Diffusiophoresis of a nanoparticle in a binary gas: silicon in a silane–hydrogen gradient

Result

A sphere much smaller than the mean free path is immersed in an isothermal gas mixture. The species have mole fractions xᵢ, molecular masses mᵢ and mean velocities uᵢ. In the shifted-Maxwellian approximation the sphere drifts at the velocity

v = Σ xᵢwᵢuᵢ / Σ xᵢwᵢ,  with wᵢ = √mᵢ (1 + πsᵢ/8),  (1)

where the accommodation coefficient sᵢ is the fraction of the molecules of species i that the surface re-emits diffusely. For two gases in equimolar counterdiffusion, x₁u₁ + x₂u₂ = 0, with binary diffusion coefficient D, this becomes

v = −D∇x₁ (w₁ − w₂)/⟨w⟩,  with ⟨w⟩ = x₁w₁ + x₂w₂.  (2)

The particle moves in the direction in which the gas of larger weight wᵢ diffuses. Its radius and its density do not enter v.

Equations (1) and (2) hold under the following premises.

1. The gas is ideal, with uniform temperature T and pressure p. Its number density is n = p/(kT), where k is Boltzmann's constant, and nᵢ = xᵢn.

2. The particle is a rigid, non-rotating sphere of radius a at the temperature T, much heavier than a molecule. The mean free paths are much longer than a, so that the particle does not disturb the arriving molecules, and much shorter than the length over which the composition changes.

3. The arriving molecules of species i have a Maxwellian distribution shifted by uᵢ, with nᵢ and uᵢ taken at the particle's centre. The force is kept to first order in the ratio of |uᵢ − v| to the mean molecular speed cᵢ = √(8kT/(πmᵢ)).

4. A fraction sᵢ of these molecules leaves the surface diffusely, with the distribution of an effusing gas at T. The rest are reflected specularly. No molecule sticks or reacts on the particle.

5. No force other than that of the molecular impacts acts. The drift velocity is the particle velocity at which the mean force vanishes.

Problem

Silane (species 1, m₁ = 32.12 amu) and hydrogen (species 2, m₂ = 2.016 amu) fill the space between the planes z = 0 and z = L, with L = 20 mm, at p = 100 Pa and T = 300 K. The silane mole fraction is held at 0.15 at z = 0 and at 0.05 at z = L. The gases are in steady equimolar counterdiffusion. A silicon particle, modelled as a sphere of diameter 2a = 20 nm, is suspended in the gas.

The following model parameters are assumed: a diffusion coefficient D = 0.06 m²/s, independent of composition; accommodation coefficients s₁ = 0.9 and s₂ = 0.6; a particle density ρ = 2300 kg/m³; and a hard-sphere collision diameter d = 0.35 nm for all pairs of molecules. Results that rest on them are those of the model.

(a) Find the drift velocity at the midplane z = L/2 and the force that each gas exerts on the drifting particle there.

(b) Find the time needed to cross the gap at the drift velocity.

(c) Find the range of the midplane velocity when s₁ and s₂ take any values from 0 to 1.

(d) Find the velocity at the same local composition and gradient if two hydrogen molecules flow back for each silane molecule, as in front of a surface with the reaction SiH₄ → Si + 2H₂.

(e) Check the conditions on lengths, masses and speeds, and compare the effects of inertia and Brownian motion with the drift.

Answers

(a) The particle drifts at 0.757 m/s toward the silane-poor side. The two gases exert opposite forces of magnitude 7.28 × 10⁻¹⁷ N.

(b) The crossing takes 26.4 ms.

(c) The velocity lies between 0.472 and 0.939 m/s and keeps its direction.

(d) The velocity falls to 0.484 m/s, directed toward the reacting surface.

(e) The conditions are met. The relative lag due to inertia is at most 0.0014 to first order, and the Péclet number of the drift is 363.

Solution

Step 1. Force exerted by one species

The force of species i on the sphere is

Fᵢ = (4π/3) a² nᵢmᵢcᵢ (1 + πsᵢ/8)(uᵢ − v).  (3)

To prove this, work in the frame of the particle and drop the index i for the rest of this step, so that n, m, c and s belong to the one species. The gas moves with the velocity U = uᵢ − v. Take a surface element with outward unit normal e, and split U into the inward normal component Uₙ = −U·e and the tangential vector Uₜ = U − (U·e)e.

Let q be the inward normal velocity of a molecule and put β = m/(2kT), so that c = 2/√(πβ). The shifted Maxwellian is a product of one Gaussian for each velocity component. The factor for q, multiplied by the density, is

f(q) = n √(β/π) exp[−β(q − Uₙ)²] ≈ n √(β/π) exp(−βq²)(1 + 2βqUₙ),

where the second form is of first order in Uₙ. The molecules with q > 0 strike the element. A sphere is convex, so a molecule that leaves it does not strike it again. Integration over q from 0 to ∞ gives the number flux Γ and the incident flux of normal momentum P_in:

Γ = ∫ q f dq = nc/4 + nUₙ/2,

P_in = m ∫ q² f dq = nkT/2 + nmcUₙ/2.

The tangential velocity of a molecule is independent of q and has the mean Uₜ. The incident flux of tangential momentum is therefore mΓUₜ, which to first order is nmcUₜ/4.

A specularly reflected molecule delivers twice its normal momentum and no tangential momentum. A diffusely re-emitted molecule delivers all its incident momentum and adds a recoil along the normal when it leaves. The normal speeds of the emitted molecules are distributed in proportion to q exp(−βq²), so their mean is

∫ q² exp(−βq²) dq / ∫ q exp(−βq²) dq = √π/(2√β) = πc/4.

As many molecules leave as arrive. If all of them left diffusely, the recoil pressure would be

P_out = (π/4) mcΓ = nkT/2 + (π/8) nmcUₙ,

where c² = 8kT/(πm) has been used. Weighting the two kinds of reflection with 1 − s and s gives the pressure P and the shear stress S on the element:

P = (2 − s)P_in + sP_out = nkT + nmc (1 − s/2 + πs/8) Uₙ,

S = (s/4) nmc Uₜ.

The force is the integral of −Pe + S over the sphere. The constant pressure nkT contributes nothing. The square of the cosine between U and e has the mean 1/3 on the sphere, so that

∮ (U·e)e dA = (4π/3) a²U  and  ∮ Uₜ dA = (8π/3) a²U.

Hence

F = (4π/3) a² nmc [(1 − s/2 + πs/8) + s/2] U.

The terms in s/2 cancel, which proves (3).

Step 2. Force balance

Since mᵢcᵢ = √(8kT/π) √mᵢ and nᵢ = xᵢn, equation (3) can be written

Fᵢ = K xᵢwᵢ (uᵢ − v),  with K = (8/3) a² n √(2πkT).  (4)

The factor K is the same for all species, and their forces add. Setting Σ Fᵢ = 0 gives Σ xᵢwᵢuᵢ = v Σ xᵢwᵢ, which is (1). The radius has cancelled with K.

If the particle has some other velocity vₚ, the same sum gives the net force

F = γ (v − vₚ),  with γ = K⟨w⟩.  (5)

Thus γ is the friction coefficient of the particle in the mixture.

Step 3. Species velocities in diffusion

Define the molar-average velocity u* = x₁u₁ + x₂u₂. For a binary ideal gas at uniform temperature and pressure, Fick's law and ∇x₂ = −∇x₁ give

x₁u₁ = x₁u* − D∇x₁,  x₂u₂ = x₂u* + D∇x₁.  (6)

Multiply these by w₁ and w₂, add them and divide by ⟨w⟩. By (1) the outcome is

v = u* − D∇x₁ (w₁ − w₂)/⟨w⟩.  (7)

Equimolar counterdiffusion means u* = 0, which proves (2).

Step 4. Velocity and forces at the midplane, part (a)

From here on, velocities and forces are z components, positive toward the silane-poor plane z = L. In the steady state the silane flux −nD dx₁/dz is independent of z. With n and D constant, x₁ is linear in z, and

G = −dx₁/dz = (0.15 − 0.05)/(0.0200 m) = 5 m⁻¹,

DG = 0.300 m/s.

At the midplane x₁ = 0.100 and x₂ = 0.900. Equation (6) gives

u₁ = DG/x₁ = 3 m/s,  u₂ = −DG/x₂ = −0.333 m/s.

The weights are

w₁ = √(32.12 amu) × 1.353 = 7.670 amu^(1/2),

w₂ = √(2.016 amu) × 1.236 = 1.754 amu^(1/2),

and their mean is ⟨w⟩ = 2.346 amu^(1/2). Equation (2) then gives

v = (0.300 m/s) × (5.916 amu^(1/2))/(2.346 amu^(1/2)) = 0.757 m/s.

The forces require n = p/(kT) = 2.41 × 10²² m⁻³ and a = 1.00 × 10⁻⁸ m, from which

K = 4.23 × 10⁻¹⁷ kg s⁻¹ amu^(−1/2),  γ = K⟨w⟩ = 9.93 × 10⁻¹⁷ kg/s.

By (4), silane pushes the drifting particle with F₁ = 7.28 × 10⁻¹⁷ N and hydrogen with F₂ = −7.28 × 10⁻¹⁷ N. The two forces cancel, as the balance requires.

The mass-average velocity uₘ of the gas has the form (1) with mᵢ in place of wᵢ. Here it is

uₘ = DG (m₁ − m₂)/(x₁m₁ + x₂m₂) = 1.80 m/s,

so that v − uₘ = −1.04 m/s. Relative to the mass-average velocity the particle therefore moves toward the silane-rich side. The velocity (2) refers to the frame in which the net molar flux vanishes.

Step 5. Crossing time, part (b)

The numerator of (2) is constant across the gap, while ⟨w⟩ falls linearly with z. The particle therefore speeds up, from 0.672 m/s at z = 0 to 0.866 m/s at z = L. Because 1/v is linear in z, its mean over the gap equals its midplane value, and

t = ∫ dz/v = L/v(L/2) = (0.0200 m)/(0.757 m/s) = 26.4 ms,

where the integral runs from 0 to L.

Step 6. Dependence on accommodation, part (c)

With r = w₁/w₂, equation (2) reads

v = DG (r − 1)/[1 + x₁(r − 1)].

Its derivative dv/dr = DG/[1 + x₁(r − 1)]² is positive, so the extremes of v are those of r. Each factor 1 + πsᵢ/8 lies between 1 and 1 + π/8 = 1.393.

The smallest ratio, at s₁ = 0 and s₂ = 1, is r = 2.87 and gives v = 0.472 m/s. The largest, at s₁ = 1 and s₂ = 0, is r = 5.56 and gives v = 0.939 m/s. For s₁ = s₂ the factors cancel, leaving r = √(m₁/m₂) = 3.99 and v = 0.691 m/s. Since r exceeds 1 throughout, the particle follows the silane for every choice of the accommodation coefficients.

Step 7. Two hydrogen molecules for each silane molecule, part (d)

The flux condition is now x₂u₂ = −2x₁u₁, so that u* = −x₁u₁. The first of equations (6) becomes x₁u₁ = −x₁(x₁u₁) + DG, and therefore

x₁u₁ = DG/(1 + x₁),  u* = −DG/(1 + x₁) = −0.273 m/s.

Inserting the two fluxes into (1) gives

v = DG (w₁ − 2w₂)/[(1 + x₁)⟨w⟩] = 0.484 m/s.  (8)

This is the velocity of part (a) plus u*, in agreement with (7). The net molar flow points away from the reacting surface, yet the particle moves toward that surface whenever w₁ > 2w₂. The smallest ratio found in Step 6, r = 2.87, exceeds 2, so this direction also holds for all accommodation coefficients.

The plot below shows the midplane velocities (2) and (8) as functions of the weight ratio r = w₁/w₂, with x₁ = 0.100 and DG = 0.300 m/s held fixed. The reaction shifts the whole curve by u* = −0.273 m/s and moves the reversal of the drift from r = 1 to r = 2. The assumed accommodation coefficients give r = 4.37, and any other choice keeps r between the two outer vertical lines, where both velocities are positive.

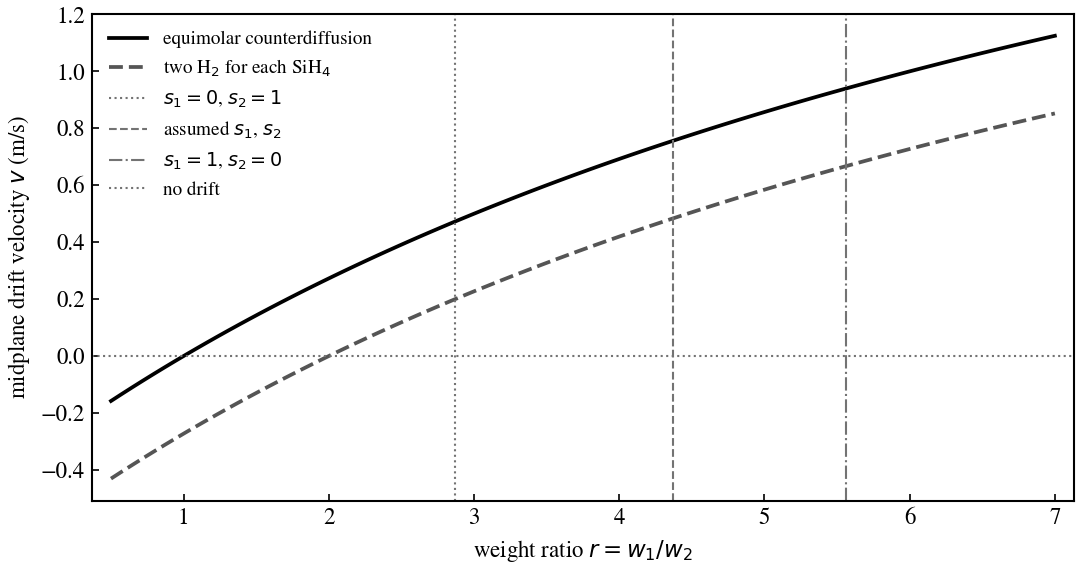

Step 8. Checks for the equimolar case, part (e)

Lengths and masses. In a mixture of hard spheres of common diameter d in equilibrium, Maxwell's mean free path of species i is

λᵢ = 1/[πd² Σⱼ nⱼ √(1 + mᵢ/mⱼ)].

At the midplane λ₁ = 0.028 mm and λ₂ = 0.078 mm. The shorter path is 2800 times the particle radius, and the longer is a fraction 0.0039 of the gap. The particle mass is mₚ = (4π/3)ρa³ = 9.63 × 10⁻²¹ kg, or 1.8 × 10⁵ times the mass of a silane molecule. The inequalities of premise 2 are satisfied.

Speeds. By (1), v lies between u₂ and u₁, so neither relative speed exceeds u₁ − u₂ = DG/(x₁x₂). In the gap this difference is greatest at z = L, where it is 6.32 m/s. The mean speeds are c₁ = 445 m/s and c₂ = 1780 m/s. The expansion parameter of premise 3 is thus at most 0.014.

Inertia. By (5), the equation of motion is mₚ dvₚ/dt = γ(v − vₚ). The particle relaxes to the local drift velocity in the time τ = mₚ/γ, which is 0.0970 ms at the midplane. Putting vₚ ≈ v in the inertial term gives the lag to first order in τ:

v − vₚ = τv dv/dz.

From d⟨w⟩/dz = −G(w₁ − w₂) and (2) it follows that dv/dz = v²/D. The relative lag is therefore τv²/D. Both τ and v are greatest at z = L, where the relative lag is 0.0014.

Brownian motion. The Einstein relation gives the particle the diffusion coefficient Dₚ = kT/γ = 4.17 × 10⁻⁵ m²/s at the midplane. The Péclet number, which compares drift with diffusion over the gap, is

Pe = vL/Dₚ = F₀L/(kT),  with F₀ = γv = KDG(w₁ − w₂).

Here F₀ is the force on a particle held at rest. The mean weight ⟨w⟩ has cancelled, so F₀ = 7.51 × 10⁻¹⁷ N at every z, and Pe = 363. With Dₚ kept at its midplane value, the root-mean-square Brownian displacement along z during the crossing is √(2Dₚt) = L√(2/Pe) = 1.49 mm. This is less than a tenth of the gap, so the diffusiophoretic drift governs the passage of the particle to the silane-poor side.